# Mass action as a logarithmic-mean gradient flow

## Setting, conventions and result

A rigid semiconductor crystal of volume $V$ contains neutral single vacancies $A$ and divacancies $A_2$, uniformly distributed, without sources or sinks. They react by
$$A_2 \rightleftharpoons A+A .$$
At $t=0$ the temperature jumps from $T_1$ to $T_2$ while the concentrations keep their values. For $t>0$ the crystal is held at $T=T_2$ by a heat reservoir.

The derivations treat any number of reactions $s$ among species $i$. Concentrations $c_i>0$ are molar, $c^\circ$ is a standard concentration, and $y_i=c_i/c^\circ$. Reaction $s$ consumes $\alpha_{si}$ and forms $\beta_{si}$ units of species $i$, so that $\nu_{si}=\beta_{si}-\alpha_{si}$. The mass-action rates and the balance equations are
$$r_s^+=q_s^+\prod_i y_i^{\alpha_{si}},\qquad r_s^-=q_s^-\prod_i y_i^{\beta_{si}},\qquad J_s=r_s^+-r_s^-,\qquad \frac{dc}{dt}=\sum_s\nu_sJ_s ,$$
with positive constants $q_s^\pm$ at fixed $T$. For the vacancies, in the order $(A_2,A)$, $\alpha=(1,0)$, $\beta=(0,2)$ and $\nu=(-1,2)^{T}$.

The species form an ideal dilute mixture with Helmholtz energy $F$. With $g_i=\mu_i^\circ/RT$,
$$\varphi(c)\equiv\frac{F}{RTV}=\sum_i c_i\left(g_i+\ln y_i-1\right)+\text{const},\qquad \frac{\partial\varphi}{\partial c_i}=g_i+\ln y_i=\frac{\mu_i}{RT}.$$
There is a positive equilibrium state $c^*$ at which every reaction obeys both $r_s^+=r_s^-$ (detailed balance) and $\nu_s^{T}\nabla\varphi=0$ (thermodynamic equilibrium).

At constant $T$ and $V$, with no work done, the entropy produced per volume and time in crystal plus reservoir is
$$\sigma=-\frac{1}{TV}\frac{dF}{dt}=-R\,\frac{d\varphi}{dt}.$$

Define the logarithmic mean of two positive numbers by
$$L(a,b)=\frac{a-b}{\ln(a/b)}\quad(a\ne b),\qquad L(a,a)=a .$$

**Result.**
$$\frac{dc}{dt}=-\sum_s L(r_s^+,r_s^-)\,\nu_s\nu_s^{T}\,\nabla\frac{F}{RTV},$$
$$2R\sum_s\frac{J_s^2}{r_s^++r_s^-}\;\le\;\sigma\;\le\;R\sum_s\frac{J_s^2}{\sqrt{r_s^+r_s^-}} .$$

## First derivation: affinities and hyperbolic functions

**Rate ratio.** Taking logarithms of the mass-action rates gives
$$\ln\frac{r_s^+}{r_s^-}=\ln\frac{q_s^+}{q_s^-}-\sum_i\nu_{si}\ln y_i .$$
At $c^*$ the left side vanishes, so $\ln(q_s^+/q_s^-)=\sum_i\nu_{si}\ln y_i^*$. Thermodynamic equilibrium at the same state gives $\sum_i\nu_{si}\ln y_i^*=-\sum_i\nu_{si}g_i$. Hence, at every positive $c$,
$$\ln\frac{r_s^+}{r_s^-}=-\sum_i\nu_{si}(g_i+\ln y_i)=-\nu_s^{T}\nabla\varphi .$$

**Gradient form.** The definition of $L$ turns the net rate into
$$J_s=L(r_s^+,r_s^-)\ln\frac{r_s^+}{r_s^-}=-L(r_s^+,r_s^-)\,\nu_s^{T}\nabla\varphi ,$$
which also holds when $r_s^+=r_s^-$, since both sides are then zero. Multiplication by $\nu_s$ and summation give the stated equation for $dc/dt$.

**Dissipation.** By the chain rule,
$$\sigma=-R\,(\nabla\varphi)^{T}\frac{dc}{dt}=-R\sum_sJ_s\,\nu_s^{T}\nabla\varphi=R\sum_s\frac{J_s^2}{L(r_s^+,r_s^-)} .$$

**Bounds.** For one reaction, write $r^\pm=m\,e^{\pm x}$ with $m=\sqrt{r^+r^-}$ and $x=\tfrac12\ln(r^+/r^-)$. Then
$$L=m\,\frac{\sinh x}{x},\qquad \frac{r^++r^-}{2}=m\cosh x .$$
Both expressions are even in $x$, so $x>0$ suffices. The power series
$$\sinh x-x=\sum_{n\ge1}\frac{x^{2n+1}}{(2n+1)!},\qquad x\cosh x-\sinh x=\sum_{n\ge1}\frac{2n\,x^{2n+1}}{(2n+1)!}$$
have positive terms. Therefore $1<\sinh x/x<\cosh x$, and including $x=0$,
$$\sqrt{r^+r^-}\le L(r^+,r^-)\le\frac{r^++r^-}{2},$$
with equality at $r^+=r^-$ alone. Taking reciprocals reverses the inequalities. Multiplying by $RJ_s^2$ and summing over $s$ gives the bounds on $\sigma$.

## Second derivation: interpolation between the two rates

**Equilibrium as reference.** Let $u_i=c_i/c_i^*$, and let $\kappa_s$ be the common value of $r_s^+$ and $r_s^-$ at $c^*$. Then
$$r_s^+=\kappa_s\prod_iu_i^{\alpha_{si}},\qquad r_s^-=\kappa_s\prod_iu_i^{\beta_{si}} .$$
Introduce the relative free energy
$$H(c)=\sum_i\left(c_i\ln\frac{c_i}{c_i^*}-c_i+c_i^*\right),\qquad \frac{\partial H}{\partial c_i}=\ln u_i .$$
Substitution into $\varphi$ gives
$$\varphi(c)-\varphi(c^*)=H(c)+(c-c^*)^{T}\nabla\varphi(c^*) .$$
Since $\nu_s^{T}\nabla\varphi(c^*)=0$, it follows that $\nu_s^{T}\nabla\varphi=\nu_s^{T}\nabla H$. If $c-c^*$ is a combination of the vectors $\nu_s$, the last term vanishes and $\varphi(c)-\varphi(c^*)=H(c)$.

**Gradient form.** Join the forward rate to the reverse rate by
$$G_s(\theta)=\kappa_s\prod_iu_i^{\alpha_{si}+\theta\nu_{si}}=(r_s^+)^{1-\theta}(r_s^-)^{\theta},\qquad 0\le\theta\le1 .$$
Its derivative is $G_s'(\theta)=G_s(\theta)\,\nu_s^{T}\nabla H$, where the last factor does not depend on $\theta$. The fundamental theorem of calculus then yields
$$J_s=G_s(0)-G_s(1)=-M_s\,\nu_s^{T}\nabla H,\qquad M_s=\int_0^1G_s(\theta)\,d\theta>0 .$$
Thus $dc/dt=-\sum_sM_s\nu_s\nu_s^{T}\nabla\varphi$. Integrating the exponential function $G_s$ gives $M_s=L(r_s^+,r_s^-)$, including the case of equal rates, so this is the stated gradient form.

**Dissipation.** The entropy production is a sum of squares:
$$\sigma=-R\,(\nabla\varphi)^{T}\frac{dc}{dt}=R\sum_sM_s\left(\nu_s^{T}\nabla H\right)^2=R\sum_s\frac{J_s^2}{M_s} .$$

**Bounds.** The weighted inequality of arithmetic and geometric means states $G_s(\theta)\le(1-\theta)r_s^++\theta r_s^-$. Integration gives
$$M_s\le\frac{r_s^++r_s^-}{2} .$$
For the other side, pair $\theta$ with $1-\theta$. Since $G_s(\theta)G_s(1-\theta)=r_s^+r_s^-$,
$$M_s=\frac12\int_0^1\left[G_s(\theta)+G_s(1-\theta)\right]d\theta\ge\sqrt{r_s^+r_s^-} .$$
Inserting these two estimates in $\sigma=R\sum_sJ_s^2/M_s$ gives the dissipation bounds again.

## What each route assumes

Both routes assume positive concentrations, uniform composition, constant $T$ and $V$, and no exchange of matter. Neither expands about equilibrium.

The first route uses the kinetics through the relation $\ln(r_s^+/r_s^-)=-\nu_s^{T}\nabla\varphi$. Ideal mixing, mass action and detailed balance serve to establish it. If this relation is taken as a premise for another differentiable free energy and other positive rate laws, the remaining steps stand unchanged.

The second route uses the monomial form of the rates and a positive state $c^*$ that balances each reaction separately. These two premises already give $dc/dt=-\sum_sM_s\nu_s\nu_s^{T}\nabla H$ and $-dH/dt=\sum_sJ_s^2/M_s$. The ideal free energy, with its equilibrium at $c^*$, is needed to replace $\nabla H$ by $\nabla(F/RTV)$ and to identify $-R\,dH/dt$ with $\sigma$.

## The vacancy pairs after the temperature step

For the vacancies, $r^+=k_+c_{A_2}$ and $r^-=k_-c_A^2$, with $K=k_+/k_-$ equal to $c_A^2/c_{A_2}$ at equilibrium. The model takes $K(T)=K_0e^{-E/k_BT}$ with an assumed prefactor $K_0=$ 0.08 mol/cm³ and an assumed binding energy $E=$ 1.5 eV per pair. The total vacancy concentration $C=c_A+2c_{A_2}$ is assumed to be 2 × 10⁻⁸ mol/cm³, and $k_+$ at $T_2$ is assumed to be 0.01 s⁻¹. The step runs from $T_1=$ 900 K to $T_2=$ 1000 K.

Eliminating $c_{A_2}$ from the equilibrium condition gives $2c_A^2+Kc_A-KC=0$, whose positive root is
$$c_A=\frac{-K+\sqrt{K^2+8KC}}{4} .$$
It equals 1.71 × 10⁻⁹ mol/cm³ at $T_1$ and 4.18 × 10⁻⁹ mol/cm³ at $T_2$. Directly after the step the concentrations are those of the old equilibrium, while the rate constants are those at $T_2$. Therefore
$$\ln\frac{r^+}{r^-}=\ln\frac{K(T_2)}{K(T_1)}=\frac{E}{k_B}\left(\frac1{T_1}-\frac1{T_2}\right),$$
which is 1.93. The entropy production and its bounds at this instant are:

| Quantity | Value in J/(K cm³ s) |
|---|---|
| Lower bound | 9.72 × 10⁻¹⁰ |
| $\sigma$ | 1.26 × 10⁻⁹ |
| Upper bound | 1.46 × 10⁻⁹ |

The upper bound divided by the lower one is $\cosh x$ with $x=\tfrac12\ln(r^+/r^-)$, initially 1.51. As divacancies dissociate, $r^+$ falls and $r^-$ rises, so $x$ decreases towards zero and the ratio of the bounds decreases towards 1.

The two bounds close in on $\sigma$ from either side as $\ln(r^+/r^-)$ falls to zero, and they spread apart far from equilibrium. Plotted are the bounds for a single forward-reverse reaction pair, each divided by $\sigma$; these ratios depend on $\ln(r^+/r^-)$ alone. The vacancies start at the marked value 1.93, where the bounds are 0.773 and 1.16 times $\sigma$, and move to the left as they relax.

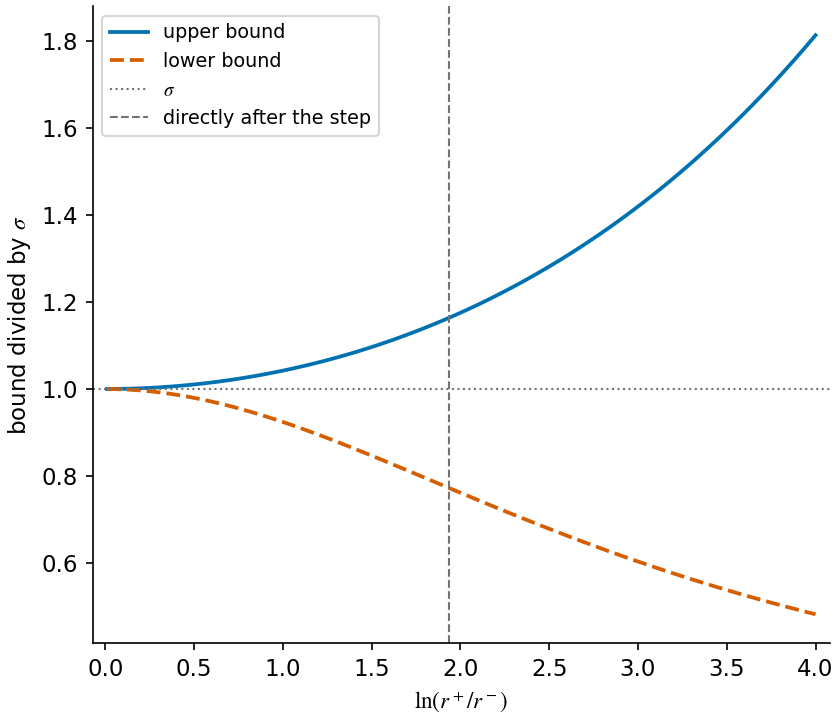

The net rate stays positive until the new equilibrium, which is approached as $t\to\infty$. Integrating $\sigma=-R\,dH/dt$ over the whole relaxation gives
$$\int_0^\infty\sigma\,dt=R\,H(c(0)),$$
where $c^*$ in $H$ is the equilibrium at $T_2$. For the model this is 8.59 × 10⁻⁹ J/(K cm³).